# Inertial melting: limits and scaling of the Gaussian Bragg decay

## Free flight

**Student:** Suppose a laser pulse flattens the interatomic potential at $t=0$. No force then acts on any atom, so why should a Bragg peak fall?

**Lecturer:** Because the atoms keep the velocities they had. Take a monatomic crystal of atomic mass $M$, classical and in equilibrium at temperature $T$ for $t<0$, and let all forces vanish at $t=0$ throughout the probed volume. Let the scattering be kinematic, with an atomic form factor that the pulse leaves unchanged. The scattering vector has length $Q=2\pi/d$, where $d$ is the plane spacing of the reflection, and $u$ is an atom's displacement along it. If all atoms share one distribution of $u$, the Bragg intensity, without the diffuse background, is

$$I\propto\left|\langle e^{iQu}\rangle\right|^2 .$$

In free flight $u=u_0+v_0t$. In classical equilibrium $v_0$ is independent of $u_0$ and Gaussian with variance $v_T^2=kT/M$, where $k$ is Boltzmann's constant. The average therefore factorises:

$$\langle e^{iQu}\rangle=\langle e^{iQu_0}\rangle\,e^{-Q^2v_T^2t^2/2}.$$

Squaring and dividing by the value at $t=0$ gives

$$\frac{I(t)}{I(0)}=\exp\left(-\frac{Q^2kT\,t^2}{M}\right)=e^{-t^2/\tau^2},\qquad \tau=\frac1Q\sqrt{\frac{M}{kT}}. \tag{1}$$

**Student:** What does that give for germanium (400) at 300 K?

**Lecturer:** Take $M=$ 72.63 amu and a diamond lattice with an assumed lattice constant $a=$ 0.57 nm, so that the numbers belong to this model crystal. Then $d=a/4$, $Q=8\pi/a=$ 44.1 nm⁻¹, $v_T=$ 185 m/s and $\tau=$ 122 fs.

At $t=\tau$ the root-mean-square flight along the scattering vector is $1/Q=$ 0.0227 nm. In three dimensions it is $\sqrt3/Q$, which is $1/(2\pi)$ of the bond length $\sqrt3\,a/4$. The peak thus falls to $1/e$ while the typical flight is still a fraction of a bond.

## The dimensionless groups

**Student:** Dimensional analysis would have given $\tau$ without any averaging.

**Lecturer:** It gives the scale and leaves the function open. The four quantities $Q$, $M$, $kT$ and $t$ contain three dimensions, so they form one group, $s=t/\tau$. The Gaussian shape comes from the Maxwell distribution. It starts as $1-s^2$, with zero slope, and its logarithmic decay rate $2t/\tau^2$ grows with time.

Further groups enter when we relax the premises. Let the unexcited crystal be harmonic, with an assumed Debye spectrum $g(\omega)=3\omega^2/\omega_D^3$ up to $\omega_D=k\Theta/\hbar$. For germanium $\Theta=$ 373 K (compiled value, Råsander 2015). The classical initial variance of $u$ is

$$\sigma_0^2=v_T^2\int_0^{\omega_D}\frac{g(\omega)}{\omega^2}\,d\omega=\frac{v_T^2}{\omega_0^2},\qquad \omega_0=\frac{\omega_D}{\sqrt3}.$$

Whenever forces act after $t=0$, we model the atoms as independent oscillators of initial frequency $\omega_0$. We allow a residual force $-M\kappa u$, a friction rate $\gamma$ from a bath at temperature $T_b$, and a flattening time $t_f$. With $\omega_0$ and $\hbar$ these are six new quantities, hence six new groups:

$$w=Q^2\sigma_0^2=\frac1{(\omega_0\tau)^2},\quad \frac\Theta T,\quad b=\kappa\tau^2,\quad \Gamma=\gamma\tau,\quad \rho=\frac{T_b}{T},\quad \frac{t_f}{\tau}.$$

Here $1/\omega_0=$ 35.5 fs and $w=$ 0.0840. We relax one premise at a time. In each case the equation of motion is linear and $u$ stays Gaussian, with zero mean and variance $\sigma^2(t)$, so

$$L\equiv-\ln\frac{I(t)}{I(0)}=Q^2\left[\sigma^2(t)-\sigma_0^2\right]. \tag{2}$$

Define the $1/e$ time $t_e=s_e\tau$ as the first time at which $L=1$.

## Temperature

**Student:** Equation (1) makes $\tau$ diverge as $T\to0$, although zero-point motion remains. And our temperature is below $\Theta$, so why treat the atoms classically?

**Lecturer:** Then quantise them. The relation $u=u_0+v_0t$ holds for the operators, and a harmonic thermal state is Gaussian with $\langle u_0v_0+v_0u_0\rangle=0$. The decay keeps its form, with $kT$ replaced by $M\langle v_0^2\rangle\equiv kT_{\rm eff}$. A mode contributes twice its kinetic energy, $(\hbar\omega/2)\coth(\hbar\omega/2kT)$. With $y=\omega/\omega_D$,

$$T_{\rm eff}=\frac{3\Theta}{2}\int_0^1y^3\coth\frac{\Theta y}{2T}\,dy,\qquad t_e=\tau\sqrt{\frac{T}{T_{\rm eff}}}. \tag{3}$$

At high temperature use $\coth x\simeq1/x+x/3$:

$$T_{\rm eff}\simeq T\left(1+\frac{\Theta^2}{20T^2}\right),\qquad t_e\simeq\tau\left(1-\frac{\Theta^2}{40T^2}\right).$$

At low temperature write $\coth x=1+2/(e^{2x}-1)$ and extend the second integral to infinity:

$$T_{\rm eff}\simeq\frac{3\Theta}{8}+\frac{\pi^4T^4}{5\Theta^3},\qquad t_e\simeq\frac1Q\sqrt{\frac{8M}{3k\Theta}}\left(1-\frac{4\pi^4T^4}{15\Theta^4}\right).$$

The divergence is replaced by a plateau at 179 fs. The two leading forms of $T_{\rm eff}$ cross at $3\Theta/8=$ 140 K, so the crossover lies below $\Theta$ and our crystal is on its classical side. Equation (3) gives $T_{\rm eff}=$ 323 K and $t_e=$ 118 fs.

## Residual curvature

**Student:** A potential could be softened without being flat. How flat must it be?

**Lecturer:** Return to classical atoms and solve $\ddot u=-\kappa u$:

$$u=u_0\cos\sqrt\kappa\,t+\frac{v_0}{\sqrt\kappa}\sin\sqrt\kappa\,t .$$

Inserting its variance in (2) gives

$$L=\frac{1-bw}{b}\sin^2\!\left(\sqrt b\,s\right),\qquad s_e=\frac1{\sqrt b}\arcsin\sqrt{\frac{b}{1-bw}}. \tag{4}$$

The product $bw=\kappa/\omega_0^2$ is the fraction of the stiffness that survives. For small $b$,

$$L\simeq s^2\left[1-b\left(w+\frac{s^2}{3}\right)\right],\qquad s_e\simeq1+b\left(\frac16+\frac w2\right).$$

For positive $b$, $L$ oscillates between zero and $1/b-w$. It vanishes altogether at $b=1/w$, where the potential is unchanged. The intensity reaches $1/e$ if $b\le1/(1+w)$, and for larger $b$ it never does. The surviving fraction must therefore not exceed $w/(1+w)$, which is 7.7 percent in our model.

**Student:** And if the pulse overshoots, leaving each atom on a hilltop?

**Lecturer:** Then $b<0$, and (4) continues to

$$s_e=\frac1{\sqrt{|b|}}\,\operatorname{arsinh}\sqrt{\frac{|b|}{1+|b|w}}.$$

The small-$b$ expansion still applies for $|b|(1+w)\ll1$. In the opposite limit $|b|w\gg1$, expanding the square root gives

$$t_e\simeq\frac1{\sqrt{|\kappa|}}\left[\operatorname{arsinh}\frac1{\sqrt w}-\frac{1}{2|b|w\sqrt{1+w}}\right].$$

The instability now sets the time scale, and for small $w$ the temperature and $Q$ enter the leading term through a logarithm. The crossover extends from $|b|\sim1$ to $|b|\sim1/w=$ 11.9.

## Friction and heating

**Student:** The pulse also deposits energy. Why should the initial temperature matter if the atoms are coupled to something hotter?

**Lecturer:** Put that coupling on the flat potential through a Langevin equation, $\dot v=-\gamma v+\xi$. The Gaussian noise is independent of the initial state and obeys $\langle\xi(t)\xi(t')\rangle=(2\gamma kT_b/M)\,\delta(t-t')$. A unit velocity produces the displacement $G(t)=(1-e^{-\gamma t})/\gamma$, so

$$\sigma^2-\sigma_0^2=v_T^2G^2(t)+\frac{2\gamma kT_b}{M}\int_0^tG^2(t')\,dt'.$$

Carrying out the integral,

$$L=\frac{(1-e^{-\Gamma s})^2+\rho\left(2\Gamma s-3+4e^{-\Gamma s}-e^{-2\Gamma s}\right)}{\Gamma^2}. \tag{5}$$

For small $\Gamma$ at fixed $\rho$,

$$L\simeq s^2+\Gamma\left(\frac{2\rho}{3}-1\right)s^3,\qquad s_e\simeq1+\frac{\Gamma(3-2\rho)}{6}.$$

The bath first appears at order $t^3$, which is why the initial temperature fixes the $t^2$ term. To this order drag delays the decay if $T_b<3T/2$, and heating hastens it if $T_b>3T/2$.

**Student:** A hot enough bath would still make the cubic term win before $t=\tau$.

**Lecturer:** It would. Let $\Gamma\to0$ at fixed $\eta=2\Gamma\rho/3$, so that $L=s^2+\eta s^3$. For large $\eta$, solve with the cubic term and then correct once for the quadratic one:

$$s_e\simeq\eta^{-1/3}-\frac1{3\eta}.$$

The crossover is at $\eta=1$, or $T_b=3T/(2\Gamma)$. For an assumed $1/\gamma=$ 1 ps we have $\Gamma=$ 0.122, and that bath temperature is 3700 K.

For large $\Gamma$ at fixed $\rho$ the exponentials in (5) die out before $t_e$, leaving

$$s_e\simeq\frac{\Gamma}{2\rho}+\frac{3\rho-1}{2\rho\Gamma}.$$

The leading term is $t_e=1/(2DQ^2)$, with the diffusion coefficient $D=kT_b/(M\gamma)$. The decay has become exponential, and its time scales as $Q^{-2}$ instead of $Q^{-1}$. For $T_b=T$ the inertial and diffusive times cross at $\Gamma=2$, that is at $1/\gamma=$ 61.2 fs.

## A finite flattening time

**Student:** You have also removed the forces instantaneously. A fading well would hold the atoms back.

**Lecturer:** Assume $\ddot u=-\omega_0^2e^{-t/t_f}u$. With $z=z_0e^{-t/2t_f}$ and $z_0=2\omega_0t_f$, this is Bessel's equation of order zero. Matching $u_0$ and $v_0$ with the Wronskian $J_1Y_0-J_0Y_1=2/(\pi z)$ gives $u=Au_0+Bv_0/\omega_0$, where

$$A=\frac{\pi z_0}{2}\left[J_1(z_0)Y_0(z)-Y_1(z_0)J_0(z)\right],$$

$$B=\frac{\pi z_0}{2}\left[Y_0(z_0)J_0(z)-J_0(z_0)Y_0(z)\right].$$

Since $v_T/\omega_0=\sigma_0$, equation (2) becomes

$$L=w\left(A^2+B^2-1\right). \tag{6}$$

For a fast change, with $t_f$ small against both $1/\omega_0$ and $\tau$, the fading force adds the velocity $-\omega_0^2t_fu_0$ to first order. For $t\gg t_f$ we then have $u\simeq u_0(1-\omega_0^2t_ft)+v_0t$, so

$$L\simeq\frac{t^2-2t_ft}{\tau^2},\qquad t_e\simeq\tau+t_f .$$

At second order in $t_f$, equation (6) adds $(\omega_0^2\tau^2-1)\,t_f^2/(2\tau)$ to $t_e$. The shift from $\tau$ is thus small under the two conditions above, and it is close to $t_f$ if also $\omega_0^2t_f\tau\ll1$.

For a slow change, the large-argument forms of the Bessel functions give

$$A^2+B^2\simeq\frac{z_0}{z}\left[1-\frac{\sin2(z_0-z)}{2z_0}\right].$$

Setting $L=1$, and writing $z_e$ for $z$ at that moment,

$$t_e\simeq2t_f\ln\left(1+\frac1w\right)+\frac{\sin2(z_0-z_e)}{2\omega_0}.$$

The peak now follows the widening of the well, and $t_f$ sets its time scale. This form requires $z_e\simeq z_0w/(1+w)\gg1$. The crossover from $t_e\simeq\tau$ to this form therefore extends from $t_f\sim1/\omega_0=$ 35.5 fs to $t_f\sim(1+w)/(2w\omega_0)=$ 229 fs.

## The inertial window

**Student:** Then compare the leading corrections with the full formulas for our crystal.

**Lecturer:** Each row changes one premise, starting from $\tau=$ 122.4 fs.

| Change | Equation | $t_e$ with leading correction (fs) | $t_e$ from full equation (fs) |
|---|---|---|---|
| Quantum velocities | (3) | 117.7 | 118.0 |
| Assumed surviving stiffness fraction 0.02 | (4) | 128.5 | 129.3 |
| Friction as above, assumed $T_b=$ 900 K | (5) | 114.9 | 116.4 |
| Assumed $t_f=$ 10 fs | (6) | 132.4 | 136.5 |

**Student:** Two shifts are upward and two are downward. They could cancel, so one decay time equal to $\tau$ would not establish free flight.

**Lecturer:** Correct, but they depend differently on $Q$. To first order in each small group the shifts add, and with $\tau=1/(Qv_T)$,

$$Qv_T\,t_e\simeq1-\frac{\Theta^2}{40T^2}+\frac{\kappa}{2\omega_0^2}+\frac{\kappa}{6Q^2v_T^2}+\frac{\gamma(3-2\rho)}{6Qv_T}+Qv_Tt_f .$$

Free flight, classical or quantum, makes $Qt_e$ the same for all allowed reflections. Curvature adds a constant and a term in $Q^{-2}$, the bath a term in $Q^{-1}$, and a short but finite flattening time a term in $Q$. Equation (1) thus describes the decay down to $1/e$ when $T\gg3\Theta/8$, $|\kappa|\ll\omega_0^2$ and $\omega_0t_f\ll1$, for reflections in the window

$$\max\left[\sqrt{|\kappa|},\ \gamma(1+\rho)\right]\ll Q\sqrt{\frac{kT}{M}}\ll\frac1{t_f}.$$

The plot below shows $Qv_Tt_e$ against $Q$ from the full equations (3) to (6), one change at a time, at $T=$ 300 K and with $\kappa$, $\gamma$, $T_b$ and $t_f$ held at the values used in the table. Quantum velocities only lower the constant from 1 to 0.964. The shifts from curvature and from the hot bath grow towards small $Q$, and the shift from the flattening time grows towards large $Q$, so they close the window from opposite sides.

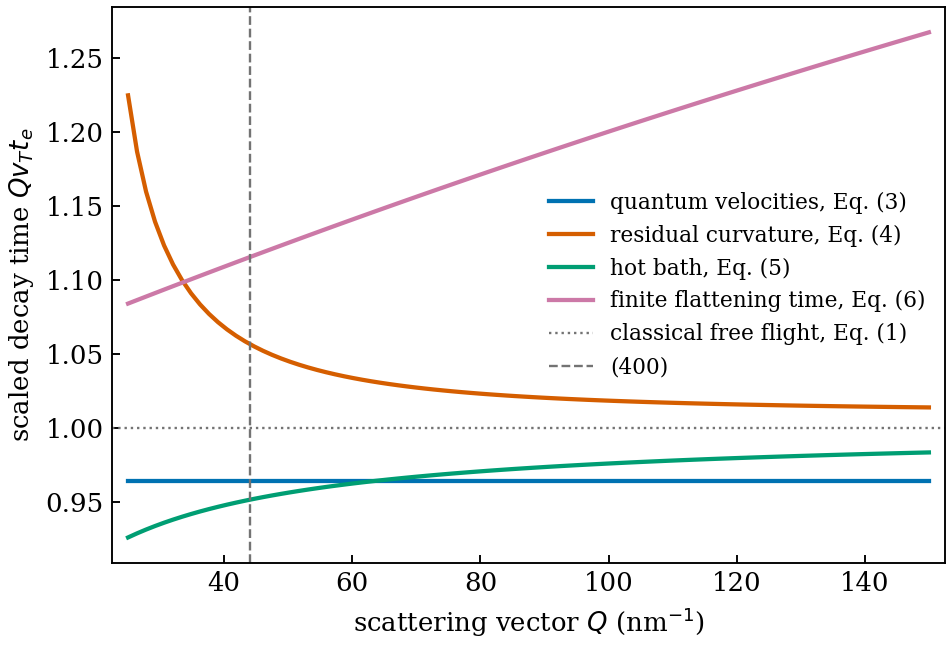

